\section{The optical equivalence theorem and the inequalities of classical light}

A statistical mixture of coherent states has the same normally ordered moments as a classical random amplitude. We prove this statement and derive from it three inequalities, for the photon-number variance, for the quadrature variances and for neighbouring photon-number probabilities. We then show that a violation seen through a lossy detector certifies nonclassical light at the source, and apply the inequalities to a model of heralded single photons.

\subsection{Premises and conventions}

Consider one mode of the field, with annihilation operator $a$, commutator $[a,a^\dagger]=1$ and number operator $\hat n=a^\dagger a$, whose eigenstates are $|n\rangle$. The state is a density operator $\rho$, expectation values are $\langle O\rangle=\mathrm{Tr}(\rho O)$, and the photon-number distribution is $p(n)=\langle n|\rho|n\rangle$. We assume that $\langle\hat n^2\rangle$ is finite. The coherent states are
\begin{equation}
|\alpha\rangle=e^{-|\alpha|^2/2}\sum_{n=0}^{\infty}\frac{\alpha^n}{\sqrt{n!}}\,|n\rangle ,
\qquad a|\alpha\rangle=\alpha|\alpha\rangle ,
\label{eq:coh}
\end{equation}
and summing the exponential series gives their overlap, $\langle\beta|\alpha\rangle=\exp(\beta^*\alpha-|\alpha|^2/2-|\beta|^2/2)$. We write $I=|\alpha|^2$ for the intensity in units of photon number and $d^2\alpha=d(\mathrm{Re}\,\alpha)\,d(\mathrm{Im}\,\alpha)$ for the area element. For an integrand that is independent of the phase of $\alpha$, the area element becomes $\pi\,dI$.

To a polynomial $f(\alpha^*,\alpha)=\sum_{jk}c_{jk}\,\alpha^{*j}\alpha^k$ we assign the normally ordered operator
\begin{equation}
{:}f(a^\dagger,a){:}=\sum_{jk}c_{jk}\,a^{\dagger j}a^k .
\end{equation}
The colons place the creation operators to the left of the annihilation operators without use of the commutator. Thus ${:}aa^\dagger{:}=a^\dagger a$, whereas $aa^\dagger=a^\dagger a+1$. Letting $a$ act to the right and $a^\dagger$ to the left, we obtain
\begin{equation}
\langle\beta|\,{:}f(a^\dagger,a){:}\,|\alpha\rangle=f(\beta^*,\alpha)\,\langle\beta|\alpha\rangle .
\label{eq:elem}
\end{equation}
When $f$ is an everywhere convergent power series, we take Eq.~\eqref{eq:elem} as the definition of ${:}f{:}$. The coherent states span a dense subspace, so these matrix elements determine a bounded operator uniquely.

A state has a Glauber--Sudarshan $P$ representation if
\begin{equation}
\rho=\int P(\alpha)\,|\alpha\rangle\langle\alpha|\,d^2\alpha .
\label{eq:P}
\end{equation}
Here $P$ is taken to be a finite signed measure: it is real, it may contain delta functions, and $\int|P|\,d^2\alpha$ is finite. The trace of Eq.~\eqref{eq:P} gives $\int P\,d^2\alpha=1$. We abbreviate $\int Pf\,d^2\alpha$ as $\langle f\rangle_P$.

A state is called \emph{classical} if it has a representation \eqref{eq:P} with $P\ge0$, so that $P$ is a probability distribution. Every other state is called \emph{nonclassical}.

\subsection{The optical equivalence theorem}

Let $\rho$ have the representation \eqref{eq:P}. Suppose either that $f$ is a polynomial of degree $D$ and $\int|P|\,|\alpha|^D d^2\alpha$ is finite, or that ${:}f{:}$ is a bounded operator. The theorem states that
\begin{equation}
\langle{:}f(a^\dagger,a){:}\rangle=\int P(\alpha)\,f(\alpha^*,\alpha)\,d^2\alpha .
\label{eq:oet}
\end{equation}

For a polynomial it suffices, by linearity, to treat one monomial. We use the cyclic property of the trace, evaluate the trace in the number basis and insert Eq.~\eqref{eq:P}:
\begin{equation}
\langle a^{\dagger j}a^k\rangle
=\sum_n\langle n|a^k\rho\,a^{\dagger j}|n\rangle
=\sum_n\int P(\alpha)\,\alpha^{*j}\alpha^k\,|\langle n|\alpha\rangle|^2\,d^2\alpha .
\label{eq:mono}
\end{equation}
Since $\sum_n|\langle n|\alpha\rangle|^2=1$, the same expression with absolute values equals $\int|P|\,|\alpha|^{j+k}d^2\alpha$, which is finite by assumption. Fubini's theorem then allows the sum to be done first, and the result is $\langle\alpha^{*j}\alpha^k\rangle_P$.

For a bounded operator $O={:}f{:}$, note that each projector $|\alpha\rangle\langle\alpha|$ has unit trace norm, so the integral \eqref{eq:P} converges in that norm. The map $\rho\mapsto\mathrm{Tr}(\rho O)$ is continuous in the same norm and can be taken under the integral. This gives $\int P\,\langle\alpha|O|\alpha\rangle\,d^2\alpha$, and Eq.~\eqref{eq:elem} with $\beta=\alpha$ completes the proof.

For a classical state the terms of Eq.~\eqref{eq:mono} with $j=k=2$ are nonnegative, so sum and integral may be exchanged without further assumption. It follows that $\langle I^2\rangle_P=\langle\hat n(\hat n-1)\rangle$ is finite. The theorem therefore covers all polynomials up to the fourth degree in every classical state considered here.

The theorem also shows that $P$ is unique. By the Baker--Campbell--Hausdorff formula, $e^{\xi a^\dagger}e^{-\xi^*a}$ is $e^{|\xi|^2/2}$ times the unitary operator $e^{\xi a^\dagger-\xi^*a}$. It is thus bounded as well as normally ordered, and
\begin{equation}
\chi(\xi)\equiv\langle e^{\xi a^\dagger}e^{-\xi^*a}\rangle
=\int P(\alpha)\,e^{\xi\alpha^*-\xi^*\alpha}\,d^2\alpha .
\label{eq:chi}
\end{equation}
The exponent on the right is imaginary, so $\chi$ is a two-dimensional Fourier transform of $P$. A finite measure is determined by its Fourier transform, and $\chi$ is determined by $\rho$. A state whose $P$ is negative in some region consequently has no second, nonnegative representation. Equation~\eqref{eq:chi} further implies $|\chi|\le\int|P|\,d^2\alpha$. The number state $|1\rangle$ has the unbounded function $\chi=1-|\xi|^2$, so it has no representation by a finite measure and is nonclassical.

\subsection{Three inequalities}

The proof of Eq.~\eqref{eq:oet} made no use of the sign of $P$. Positivity enters through the fact that a nonnegative function has a nonnegative average. In particular, for a real function $u(\alpha)$ with finite second moment,
\begin{equation}
\mathrm{Var}_P(u)\equiv\langle u^2\rangle_P-\langle u\rangle_P^2
=\int P\,\bigl(u-\langle u\rangle_P\bigr)^2d^2\alpha\ge0
\quad\text{if } P\ge0 .
\label{eq:var}
\end{equation}
In each of the following cases we bring an observable into normal order, apply the theorem and identify a square.

\paragraph{Photon-number variance.}
For $\langle\hat n\rangle>0$ the Mandel parameter is defined by
\begin{equation}
Q=\frac{\langle\hat n^2\rangle-\langle\hat n\rangle^2-\langle\hat n\rangle}{\langle\hat n\rangle}
=\frac{\langle a^{\dagger2}a^2\rangle-\langle a^\dagger a\rangle^2}{\langle a^\dagger a\rangle} .
\label{eq:Qdef}
\end{equation}
The second form follows from $\hat n^2=a^\dagger(a^\dagger a+1)a=a^{\dagger2}a^2+\hat n$. The theorem gives $\langle a^\dagger a\rangle=\langle I\rangle_P$ and $\langle a^{\dagger2}a^2\rangle=\langle I^2\rangle_P$. Equation~\eqref{eq:var} with $u=I$ then yields, for a classical state,
\begin{equation}
Q=\frac{\mathrm{Var}_P(I)}{\langle I\rangle_P}\ge0 .
\label{eq:mandel}
\end{equation}
The number variance of classical light is thus the sum of the Poisson value $\langle\hat n\rangle$ and the variance of the intensity. Equality in Eq.~\eqref{eq:mandel} means that $P$ is concentrated on one circle of constant $I$.

\paragraph{Quadrature variances.}
We define the quadrature at phase $\theta$ and its classical counterpart by
\begin{equation}
\hat x_\theta=\frac{ae^{-i\theta}+a^\dagger e^{i\theta}}{\sqrt2},
\qquad
x_\theta(\alpha)=\sqrt2\,\mathrm{Re}\bigl(\alpha e^{-i\theta}\bigr).
\end{equation}
Squaring the operator and using $aa^\dagger=a^\dagger a+1$ gives
\begin{equation}
\hat x_\theta^2=\tfrac12\bigl(a^2e^{-2i\theta}+a^{\dagger2}e^{2i\theta}+2a^\dagger a\bigr)+\tfrac12
={:}\hat x_\theta^2{:}+\tfrac12 .
\label{eq:x2}
\end{equation}
In the vacuum both $\langle\hat x_\theta\rangle$ and $\langle{:}\hat x_\theta^2{:}\rangle$ vanish, so the variance $V_\theta=\langle\hat x_\theta^2\rangle-\langle\hat x_\theta\rangle^2$ has the vacuum value $1/2$. In a classical state the theorem turns these two averages into $\langle x_\theta\rangle_P$ and $\langle x_\theta^2\rangle_P$. Hence
\begin{equation}
V_\theta=\tfrac12+\mathrm{Var}_P(x_\theta)\ge\tfrac12
\quad\text{for every }\theta .
\label{eq:quad}
\end{equation}
For any state that is diagonal in the number basis, $\langle a\rangle=\langle a^2\rangle=0$, and Eq.~\eqref{eq:x2} gives
\begin{equation}
V_\theta=\tfrac12+\langle\hat n\rangle .
\label{eq:diag}
\end{equation}
Such a state satisfies Eq.~\eqref{eq:quad} whether it is classical or not.

\paragraph{Neighbouring probabilities.}
From Eq.~\eqref{eq:coh} and the overlap of coherent states,
\begin{equation}
\langle\beta|n\rangle\langle n|\alpha\rangle
=\frac{(\beta^*\alpha)^n}{n!}\,e^{-\beta^*\alpha}\,\langle\beta|\alpha\rangle .
\end{equation}
Comparison with Eq.~\eqref{eq:elem} identifies the projector as $|n\rangle\langle n|={:}(a^\dagger a)^ne^{-a^\dagger a}{:}/n!$. It is bounded, so the theorem applies and gives
\begin{equation}
p(n)=\int P(\alpha)\,\frac{I^ne^{-I}}{n!}\,d^2\alpha .
\label{eq:pn}
\end{equation}
Put $M_n=n!\,p(n)=\langle I^ne^{-I}\rangle_P$. For $n\ge1$ we write each product of two such averages as a double integral over $\alpha$ and $\alpha'$, with $I'=|\alpha'|^2$:
\begin{equation}
M_{n-1}M_{n+1}-M_n^2=\iint P(\alpha)P(\alpha')\,e^{-I-I'}(II')^{n-1}\bigl(I'^2-II'\bigr)\,d^2\alpha\,d^2\alpha' .
\end{equation}
Exchanging the names $\alpha$ and $\alpha'$ leaves the integral unchanged and replaces the last bracket by $I^2-II'$. The mean of the two forms is
\begin{equation}
M_{n-1}M_{n+1}-M_n^2=\frac12\iint P(\alpha)P(\alpha')\,e^{-I-I'}(II')^{n-1}(I-I')^2\,d^2\alpha\,d^2\alpha' .
\end{equation}
For $P\ge0$ every factor in the integrand is nonnegative. We restore the factorials and divide by $(n-1)!\,n!$, which leaves the factor $n+1$ in the first term and the factor $n$ in the second. The result is Klyshko's inequality,
\begin{equation}
(n+1)\,p(n-1)\,p(n+1)\ge n\,p(n)^2,\qquad n=1,2,\dots
\label{eq:kly}
\end{equation}
Where $p(n)>0$ it can be written as
\begin{equation}
K_n\equiv\frac{(n+1)\,p(n-1)\,p(n+1)}{n\,p(n)^2}\ge1 .
\label{eq:K}
\end{equation}
A common factor in the three probabilities cancels from $K_n$, so the ratio can be formed from unnormalized frequencies.

\subsection{Certifying nonclassicality}

The quantities $Q$, $V_\theta$ and $p(n)$ are defined by $\rho$ directly, whether or not a $P$ representation exists. We have shown that classicality implies all of Eqs.~\eqref{eq:mandel}, \eqref{eq:quad} and \eqref{eq:kly}. By contraposition, a state is nonclassical if $Q<0$, or if $V_\theta<1/2$ for one phase, or if Eq.~\eqref{eq:kly} fails for one value of $n$. The conclusion requires no reconstruction of $P$.

The bounds cannot be raised. A coherent state of nonzero amplitude has a delta function for $P$, the variances and the double integral above vanish, and all three relations become equalities. A classical state that satisfies them strictly is the thermal state $\rho_{\rm th}(\mu)$ of mean photon number $\mu>0$, defined by
\begin{equation}
P_{\rm th}(\alpha)=\frac{e^{-I/\mu}}{\pi\mu},
\qquad
p(n)=g_n(\mu)\equiv\frac{\mu^n}{(1+\mu)^{n+1}} .
\label{eq:th}
\end{equation}
The second formula follows from Eq.~\eqref{eq:pn} and $\int_0^\infty I^ne^{-sI}dI=n!/s^{n+1}$ with $s=1+1/\mu$. The same integral gives $\langle I\rangle_P=\mu$ and $\langle I^2\rangle_P=2\mu^2$, and therefore
\begin{equation}
Q=\mu,\qquad V_\theta=\tfrac12+\mu,\qquad K_n=\frac{n+1}{n} .
\label{eq:thvalues}
\end{equation}

Satisfying one inequality does not establish classicality, as two states show. The number state $|1\rangle$ has $Q=-1$ and $K_1=0$, although $V_\theta=3/2$. The squeezed vacuum $S|0\rangle$, where $S$ is unitary with $S^\dagger aS=a\cosh r-a^\dagger\sinh r$ and $r>0$, has $S^\dagger\hat x_0S=e^{-r}\hat x_0$ and hence $V_0=e^{-2r}/2<1/2$. Its mean photon number is $\sinh^2r$, and
\begin{equation}
(S^\dagger aS)^2|0\rangle=-\sinh r\cosh r\,|0\rangle+\sqrt2\,\sinh^2r\,|2\rangle .
\end{equation}
The squared norm of this vector is $\langle a^{\dagger2}a^2\rangle=\sinh^2r\cosh^2r+2\sinh^4r$, so that $Q=\cosh2r>0$. Neither of the inequalities \eqref{eq:mandel} and \eqref{eq:quad} therefore implies the other.

\subsection{Detection with finite efficiency}

We model a detector of efficiency $\eta$, with $0<\eta<1$, as a beam splitter followed by an ideal detector without dark counts. The second input mode $v$ is in the vacuum. The detected mode $b$ and the lost mode $d$ are
\begin{equation}
b=\sqrt\eta\,a+\sqrt{1-\eta}\,v,\qquad d=\sqrt{1-\eta}\,a-\sqrt\eta\,v ,
\end{equation}
so that $a^\dagger=\sqrt\eta\,b^\dagger+\sqrt{1-\eta}\,d^\dagger$. A subscript $\eta$ marks quantities of the detected mode.

A coherent state is $e^{-I/2}e^{\alpha a^\dagger}$ acting on the vacuum. The exponential factorizes into one for $b$ and one for $d$, giving the product state $|\sqrt\eta\,\alpha\rangle|\sqrt{1-\eta}\,\alpha\rangle$. Tracing over $d$ in Eq.~\eqref{eq:P} and changing the integration variable, we find
\begin{equation}
P_\eta(\alpha)=\frac1\eta\,P\!\left(\frac{\alpha}{\sqrt\eta}\right).
\label{eq:Ploss}
\end{equation}
Loss therefore takes classical states into classical states, and in particular $\rho_{\rm th}(\mu)$ into $\rho_{\rm th}(\eta\mu)$. It follows that a violation in the detected statistics certifies that the incident state is nonclassical, with no correction for the efficiency and no knowledge of its value.

For an arbitrary incident state, expand $b^{\dagger j}b^k$ in $a$ and $v$. Each term that contains $v$ or $v^\dagger$ is normally ordered in that mode and has zero vacuum average. Thus $\langle b^{\dagger j}b^k\rangle=\eta^{(j+k)/2}\langle a^{\dagger j}a^k\rangle$, and Eqs.~\eqref{eq:Qdef} and \eqref{eq:x2} give
\begin{equation}
Q_\eta=\eta\,Q,\qquad V_{\theta,\eta}-\tfrac12=\eta\bigl(V_\theta-\tfrac12\bigr).
\label{eq:scale}
\end{equation}
A violation of either inequality shrinks by the factor $\eta$ and keeps its sign.

To find the count distribution, expand $a^{\dagger n}$ by the binomial theorem. Of $n$ incident photons, $m$ are then found in the mode $b$ with binomial probability. Off-diagonal elements of $\rho$ do not contribute, because the beam splitter conserves the total photon number. Hence
\begin{equation}
p_\eta(m)=\sum_{n\ge m}\binom nm\eta^m(1-\eta)^{n-m}\,p(n).
\label{eq:binom}
\end{equation}
In terms of the generating function $G(z)=\sum_np(n)z^n$, multiplication by $z^m$ and summation over $m$ turn this into
\begin{equation}
G_\eta(z)=G(1-\eta+\eta z).
\label{eq:Gloss}
\end{equation}
The derivatives of $G$ are the factorial moments at $z=1$ and the numbers $n!\,p(n)$ at $z=0$. With $L=\ln G$, and with $p(0)>0$ in the last relation, we have
\begin{equation}
L'(1)=\langle\hat n\rangle,\qquad L''(1)=\langle\hat n\rangle\,Q,\qquad
L''(0)=\frac{2p(0)p(2)-p(1)^2}{p(0)^2}.
\label{eq:L}
\end{equation}
The Mandel inequality and the first Klyshko inequality thus test the curvature of one function at the two ends of the interval $0\le z\le1$.

\subsection{A model of heralded single photons}

We represent a pulsed down-conversion source by the premise that each pulse leaves one signal mode and one idler mode in the state
\begin{equation}
|\Psi\rangle=\sum_{n=0}^\infty\sqrt{g_n(\mu)}\;|n\rangle_s|n\rangle_i ,
\end{equation}
where $\mu$ is the mean number of pairs. Tracing over the idler leaves the signal in the classical state $\rho_{\rm th}(\mu)$. Its generating function is a geometric series with sum $1/[1+\mu(1-z)]$.

The idler falls on a herald detector of efficiency $\eta_h$, with $0<\eta_h<1$ and no dark counts, which clicks when it registers at least one photon. By Eq.~\eqref{eq:binom}, $n$ idler photons cause a click with probability $1-(1-\eta_h)^n$. The probability of a click per pulse is
\begin{equation}
w=\sum_ng_n(\mu)\bigl[1-(1-\eta_h)^n\bigr]=\frac{\eta_h\mu}{1+\eta_h\mu}.
\end{equation}
The click operator is diagonal in the idler number, which equals the signal number. The signal state conditioned on a click is therefore diagonal, with $p(n)=g_n(\mu)[1-(1-\eta_h)^n]/w$. The subtracted term is again a geometric sequence:
\begin{equation}
g_n(\mu)(1-\eta_h)^n=(1-w)\,g_n(\nu),\qquad \nu=\frac{(1-\eta_h)\mu}{1+\eta_h\mu}<\mu .
\end{equation}
Indeed $1+\nu=(1-w)(1+\mu)$, so the two sides agree at $n=0$ and have the same ratio $\nu/(1+\nu)$ of successive terms. The heralded state is thus a weighted difference of two thermal states. After the loss in the signal detector it is
\begin{equation}
\rho_\eta=\frac1w\bigl[\rho_{\rm th}(\eta\mu)-(1-w)\,\rho_{\rm th}(\eta\nu)\bigr].
\label{eq:rhoh}
\end{equation}
Equation~\eqref{eq:th} and the relation $(1-w)/\nu=1/[(1-\eta_h)\mu]$ give its $P$ function,
\begin{equation}
P_\eta(\alpha)=\frac{1}{\pi w\eta\mu}\left[e^{-I/(\eta\mu)}-\frac{e^{-I/(\eta\nu)}}{1-\eta_h}\right].
\label{eq:Ph}
\end{equation}
Comparing the logarithms of the two terms shows that $P_\eta$ is negative on the disc
\begin{equation}
I<I_0=\frac{\eta\mu\nu}{\mu-\nu}\,\ln\frac{1}{1-\eta_h}.
\label{eq:I0}
\end{equation}
By the uniqueness of $P$, the heralded state is nonclassical for every $\mu>0$. It remains to find which inequalities reveal this. The quadrature inequality does not, by Eq.~\eqref{eq:diag}.

Before the loss, the generating function of the heralded signal is
\begin{equation}
G(z)=\frac1w\left[\frac{1}{1+\mu(1-z)}-\frac{1-w}{1+\nu(1-z)}\right]
=\frac{z}{[1+\mu(1-z)][1+\nu(1-z)]},
\end{equation}
where the identity $(1-w)\mu-\nu=w$ has reduced the common numerator to $wz$. Differentiating the logarithm gives $L'(1)=1+\mu+\nu$ and $L''(1)=\mu^2+\nu^2-1$. Equations~\eqref{eq:scale} and \eqref{eq:L} then yield
\begin{equation}
\langle\hat n\rangle_\eta=\eta\,(1+\mu+\nu),\qquad
Q_\eta=\eta\,\frac{\mu^2+\nu^2-1}{1+\mu+\nu}.
\label{eq:Qh}
\end{equation}
The Mandel inequality is violated when $\mu^2+\nu^2<1$.

For the count probabilities we introduce
\begin{equation}
\tau=\frac{\eta}{1-\eta},\qquad A=\frac{\eta\mu}{1+\eta\mu},\qquad B=\frac{\eta\nu}{1+\eta\nu},
\end{equation}
and Eq.~\eqref{eq:Gloss} becomes
\begin{equation}
G_\eta(z)=p_\eta(0)\,\frac{1+\tau z}{(1-Az)(1-Bz)},\qquad p_\eta(0)=(1-\eta)(1-A)(1-B).
\end{equation}
At $z=0$ the first derivative of $\ln G_\eta$ is $p_\eta(1)/p_\eta(0)=\tau+A+B$, and the second is $A^2+B^2-\tau^2$. By Eq.~\eqref{eq:L}, the second derivative divided by the square of the first equals $K_{1,\eta}-1$, so
\begin{equation}
K_{1,\eta}=1-\frac{\tau^2-A^2-B^2}{(\tau+A+B)^2}.
\label{eq:Kh}
\end{equation}
The first Klyshko inequality is violated when $A^2+B^2<\tau^2$. Since $A<\eta\mu$, $B<\eta\nu$ and $\tau>\eta$, this condition is met whenever $\mu^2+\nu^2\le1$. For this source the Klyshko test therefore succeeds over a wider range of $\mu$ than the Mandel test. As $\mu\to0$, the results tend to $Q_\eta=-\eta$ and $K_{1,\eta}=0$, the values for one photon subjected to loss.

\subsection{Numerical illustration}

Let the model stand for a BBO source whose heralded photons reach a number-resolving detector of overall efficiency $\eta=0.2$. We assume a mean pair number $\mu=0.1$ and a herald efficiency $\eta_h=0.4$. No property of the crystal enters, and the results are those of the model.

A herald occurs with probability $w=0.0385$ per pulse, and $\nu=0.0577$. The diagonal elements of Eq.~\eqref{eq:rhoh} are
\begin{equation}
\begin{aligned}
p_\eta(0)&=0.7754, & p_\eta(1)&=0.2179,\\
p_\eta(2)&=0.00658, & p_\eta(3)&=0.000155.
\end{aligned}
\end{equation}
The table compares the heralded signal with the unheralded one, for which Eq.~\eqref{eq:thvalues} holds with mean $\eta\mu$. The quadrature variance refers to the same efficiency.

\begin{center}
\begin{tabular}{lccc}
\hline
Quantity & Classical bound & Unheralded & Heralded\\
\hline
$\langle\hat n\rangle_\eta$ & -- & $0.020$ & $0.232$\\
$Q_\eta$ & $\ge0$ & $0.020$ & $-0.170$\\
$V_{\theta,\eta}$ & $\ge1/2$ & $0.520$ & $0.732$\\
$K_{1,\eta}$ & $\ge1$ & $2$ & $0.215$\\
$K_{2,\eta}$ & $\ge1$ & $3/2$ & $1.172$\\
\hline
\end{tabular}
\end{center}

The unheralded signal satisfies every bound. The heralded signal satisfies the quadrature bound and the Klyshko bound for $n=2$, but it violates the Mandel bound and the Klyshko bound for $n=1$. Either violation certifies nonclassicality from the uncorrected counts. The loss has changed the Mandel parameter from $Q=-0.852$ to $Q_\eta=-0.170$. In agreement with the certificate, Eqs.~\eqref{eq:Ph} and \eqref{eq:I0} give $P_\eta(0)=-276$ and a negative $P$ function for $|\alpha|<0.118$.

At fixed efficiencies, $\nu$, $A$ and $B$ increase with $\mu$, so each of the two successful tests has at most one threshold. For the efficiencies chosen here, solving $\mu^2+\nu^2=1$ gives $\mu=0.916$, and solving $A^2+B^2=\tau^2$ gives $\mu=1.48$. Between these values the counts have $Q_\eta>0$, yet the probabilities of zero, one and two counts still certify that the light is nonclassical. Above the second value both inequalities are satisfied, although the $P$ function \eqref{eq:Ph} remains negative around the origin.

The Mandel curve reaches zero first, at $\mu=0.916$, while the Klyshko curve stays below zero up to $\mu=1.48$. The figure shows $Q_\eta$ and $K_{1,\eta}-1$ from Eqs.~\eqref{eq:Qh} and \eqref{eq:Kh} against the mean pair number at $\eta=0.2$ and $\eta_h=0.4$, so that a negative value of either certifies nonclassical light. As $\mu\to0$ the curves tend to $-\eta$ and $-1$, the values for one photon subjected to loss.

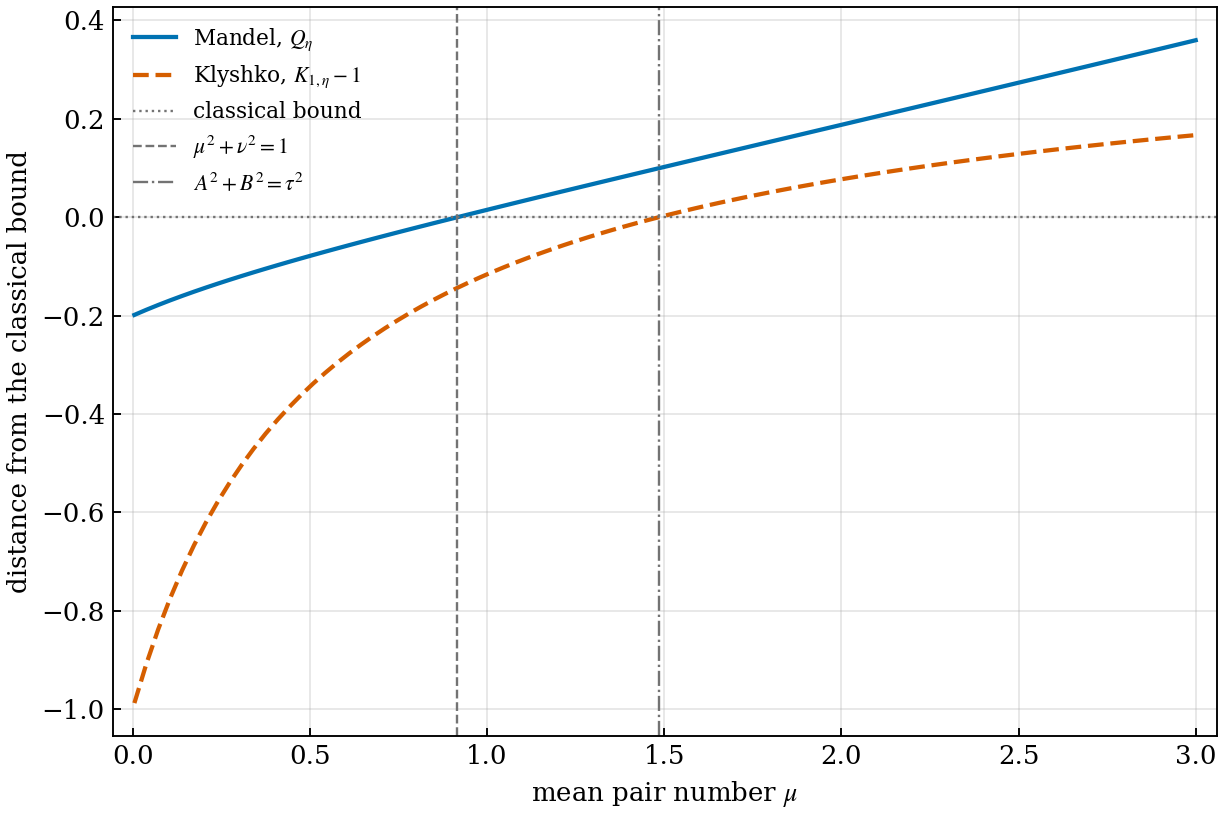

